# Why does boron change the total self-interstitial concentration in silicon if the neutral concentration is fixed?

**Question**

I am working through equilibrium point defects in silicon. My notes say that the concentration of *neutral* self-interstitials does not depend on doping, but that the *total* concentration does:

$$\frac{C_\text{tot}(n)}{C_\text{tot}(n_i)}=\frac{\sum_q a_q\,(n/n_i)^{-q}}{\sum_q a_q}.$$

Here $a_q$ is the ratio of charge state $q$ to the neutral defect in intrinsic material. Where does the exponent $-q$ come from, why does the neutral concentration stay put, and which assumptions go in? My case is silicon with 5 × 10¹⁹ boron atoms per cm³ at 950 °C.

---

**Answer**

The neutral interstitial forms without exchanging electrons with the crystal, so its formation cost does not contain the Fermi level. A charged one does exchange electrons, and its cost shifts by $qE_F$. The formula follows from counting these costs.

## Conventions and premises

The integer $q$ is the defect charge in units of the elementary charge $e>0$, so $q=+1$ means that one electron has been given up. Sums over $q$ include $q=0$, and $a_0=1$ by definition. Electron energies are measured from the valence band edge, $E_v=0$. The Fermi level is $E_F$, and its value in intrinsic material at the same temperature is $E_i$.

The premises are:

1. **Equilibrium.** Interstitials are in equilibrium with the electrons and with a source and sink of silicon atoms, such as kink sites at the surface. The formula therefore compares equilibrium totals.
2. **Same host.** The doped and intrinsic crystals have the same temperature, pressure, band edges, silicon chemical potential and defect free energies. They differ in $E_F$.
3. **Dilute, isolated defects.** Interstitials do not interact, and few cells contain one. Pairs with boron are not counted in $C_\text{tot}$.
4. **Non-degenerate carriers.** Electrons and holes obey Boltzmann statistics.

## Step 1: the cost of one interstitial

Take a silicon atom from a kink site and put it into a chosen cell of the crystal, in charge state $q$. Let $G_q$ be the free energy change of the crystal, without the energy of the exchanged electrons and without the entropy of choosing among equivalent states.

The defect gives $q$ electrons to a reservoir at $E_F$, which adds $qE_F$. For negative $q$ it takes $|q|$ electrons from the reservoir, which adds $-|q|E_F$, and this is again $qE_F$. The cost is therefore

$$\Delta G_q=G_q+qE_F .$$

## Step 2: the concentration of each charge state

Let there be $N_s$ cells per volume, each holding at most one interstitial. Let $g_q$ be the number of equivalent states in a cell for charge $q$, counting positions, orientations and spin. An empty cell has statistical weight 1, and a cell with a defect of charge $q$ has weight

$$w_q=g_q\exp\!\left(-\frac{G_q+qE_F}{k_BT}\right).$$

The probability of a state is its weight divided by the sum of all weights, so

$$C_q=N_s\,\frac{w_q}{1+W},\qquad W=\sum_q w_q .$$

## Step 3: the neutral concentration

For $q=0$ the weight $w_0=g_0\,e^{-G_0/k_BT}$ does not contain $E_F$. Between doped and intrinsic material it cancels, which leaves

$$\frac{C_0(n)}{C_0(n_i)}=\frac{1+W(E_i)}{1+W(E_F)}\;\longrightarrow\;1\qquad\text{for } W(E_i),\,W(E_F)\to 0 .$$

This is where diluteness enters. With few cells occupied, charged defects do not take cells away from neutral ones, and

$$C_0=N_s\,g_0\,e^{-G_0/k_BT}$$

is the same in both crystals.

## Step 4: charged relative to neutral

The factor $1+W$ cancels in the ratio of two charge states:

$$\frac{C_q}{C_0}=\frac{g_q}{g_0}\exp\!\left(-\frac{G_q-G_0+qE_F}{k_BT}\right).$$

In intrinsic material $E_F=E_i$, and this ratio is by definition

$$a_q=\frac{g_q}{g_0}\exp\!\left(-\frac{G_q-G_0+qE_i}{k_BT}\right).$$

Dividing the first expression by the second removes the degeneracies and the defect free energies:

$$\frac{C_q}{C_0}=a_q\exp\!\left(-\frac{q\,(E_F-E_i)}{k_BT}\right).$$

## Step 5: from the Fermi level to the carrier concentration

With Boltzmann statistics and a conduction band density of states $D(E)$,

$$n=\int_{E_c}^{\infty}D(E)\,e^{-(E-E_F)/k_BT}\,dE
= e^{E_F/k_BT}\int_{E_c}^{\infty}D(E)\,e^{-E/k_BT}\,dE .$$

The last integral is the same in both crystals by premise 2. In the intrinsic crystal $n=n_i$ and $E_F=E_i$, so

$$\frac{n}{n_i}=\exp\!\left(\frac{E_F-E_i}{k_BT}\right).$$

Raising this to the power $-q$ gives the exponential of Step 4:

$$\frac{C_q}{C_0}=a_q\left(\frac{n}{n_i}\right)^{-q}.$$

The minus sign says that a defect which has given up electrons becomes rarer when the electron reservoir is raised.

## Step 6: the total

Sum over charge states:

$$C_\text{tot}(n)=C_0\sum_q a_q\left(\frac{n}{n_i}\right)^{-q},\qquad C_\text{tot}(n_i)=C_0\sum_q a_q .$$

By Step 3 the two prefactors $C_0$ are equal, so they cancel:

$$\boxed{\frac{C_\text{tot}(n)}{C_\text{tot}(n_i)}=\frac{\sum_q a_q\,(n/n_i)^{-q}}{\sum_q a_q}}$$

For p-type material it helps to use holes. The hole integral contains $e^{-E_F/k_BT}$, so $p/n_i=e^{-(E_F-E_i)/k_BT}$ and $np=n_i^2$. With $y=p/n_i$ the numerator becomes $\sum_q a_q\,y^{q}$.

The same steps hold for vacancies, with lattice sites as cells and the atom moved from the site to a kink.

## Does doping raise the total?

Differentiate the logarithm of the total with respect to $\ln y$. Each term $a_qy^q$ brings down a factor $q$:

$$\frac{d\ln C_\text{tot}}{d\ln y}=\frac{\sum_q q\,a_q y^q}{\sum_q a_q y^q}=\langle q\rangle .$$

The slope is the mean charge of the interstitials. A second derivative gives

$$\frac{d^2\ln C_\text{tot}}{d(\ln y)^2}=\langle q^2\rangle-\langle q\rangle^2\ge 0 ,$$

because a variance is not negative. The mean charge therefore does not decrease as $y$ grows. If it is positive in intrinsic material, acceptor doping raises the total from the start and keeps raising it. Weak donor doping then lowers the total.

## Your case: boron at 950 °C

**Carriers.** I assume an intrinsic concentration $n_i$ of 5 × 10¹⁸ cm⁻³ at this temperature. I also take all boron atoms as ionised and leave the defects' own charge out of the neutrality condition. Then $p-n=N_B$, where $N_B$ is the boron concentration. Substituting $n=n_i^2/p$ gives $p^2-N_Bp-n_i^2=0$, whose positive root is

$$p=\frac{N_B}{2}+\sqrt{\frac{N_B^2}{4}+n_i^2}.$$

The values are:

- $p$ = 5.05 × 10¹⁹ cm⁻³
- $n$ = 4.95 × 10¹⁷ cm⁻³
- $y=p/n_i$ = 10.1
- $E_i-E_F=k_BT\ln y$ = 0.244 eV

**Charge states.** The intrinsic ratios $a_q$ in the table are assumed model parameters, apart from $a_0=1$. The enhancement below is therefore a result of this model, not a measured property of silicon.

| $q$ | $a_q$ | $a_q y^q$ | share of doped total |
|---|---|---|---|
| +2 | 0.05 | 5.10 | 0.457 |
| +1 | 0.5 | 5.05 | 0.452 |
| 0 | 1 | 1 | 0.0895 |
| −1 | 0.2 | 0.0198 | 0.00177 |
| sum | 1.75 | 11.2 | 1 |

The ratio of the two sums is

$$\frac{C_\text{tot}(n)}{C_\text{tot}(n_i)}=$$ **6.38**.

The neutral concentration is unchanged, while its share of the total drops from 0.571 to 0.0895. The mean charge rises from 0.229 in the intrinsic crystal to 1.36 in the doped one. Since it starts out positive, boron raises the total at every doping level covered by the premises.

The boron concentration $N_B$ is varied in the plot, with $n_i$ fixed at 5 × 10¹⁸ cm⁻³, the $a_q$ fixed at their table values and Boltzmann statistics for the carriers. All concentrations are divided by the intrinsic total, and the small $q=-1$ part is included in the total but not drawn separately. The neutral concentration stays flat while the two positive charge states lift the total, and at your doping they contribute almost equally.

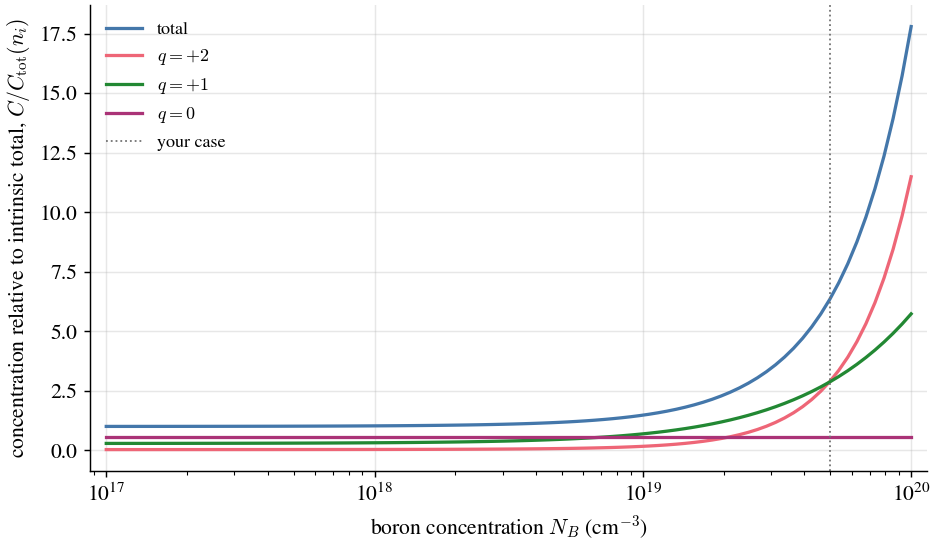

**Testing the Boltzmann premise.** Step 4 does not use Boltzmann statistics for the carriers, so it still holds if $y$ is replaced by $\lambda=e^{(E_i-E_F)/k_BT}$. For a parabolic valence band with Fermi–Dirac statistics,

$$p=N_v\,F_{1/2}(\eta),\quad \eta=\frac{E_v-E_F}{k_BT},\quad F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt{x}\,dx}{1+e^{x-\eta}} .$$

Solving for $\eta$ at the doped and at the intrinsic hole concentration gives $\lambda=e^{\eta(p)-\eta(n_i)}$. I assume an effective density of states $N_v$ of 2.5 × 10²⁰ cm⁻³, and keep $p$, $n_i$ and the $a_q$ as above. Then $p/N_v$ = 0.202, and $\lambda$ = 10.8 takes the place of $y$ = 10.1. The enhancement becomes 6.97, which is 9.2 % above the Boltzmann result for the same hole concentration.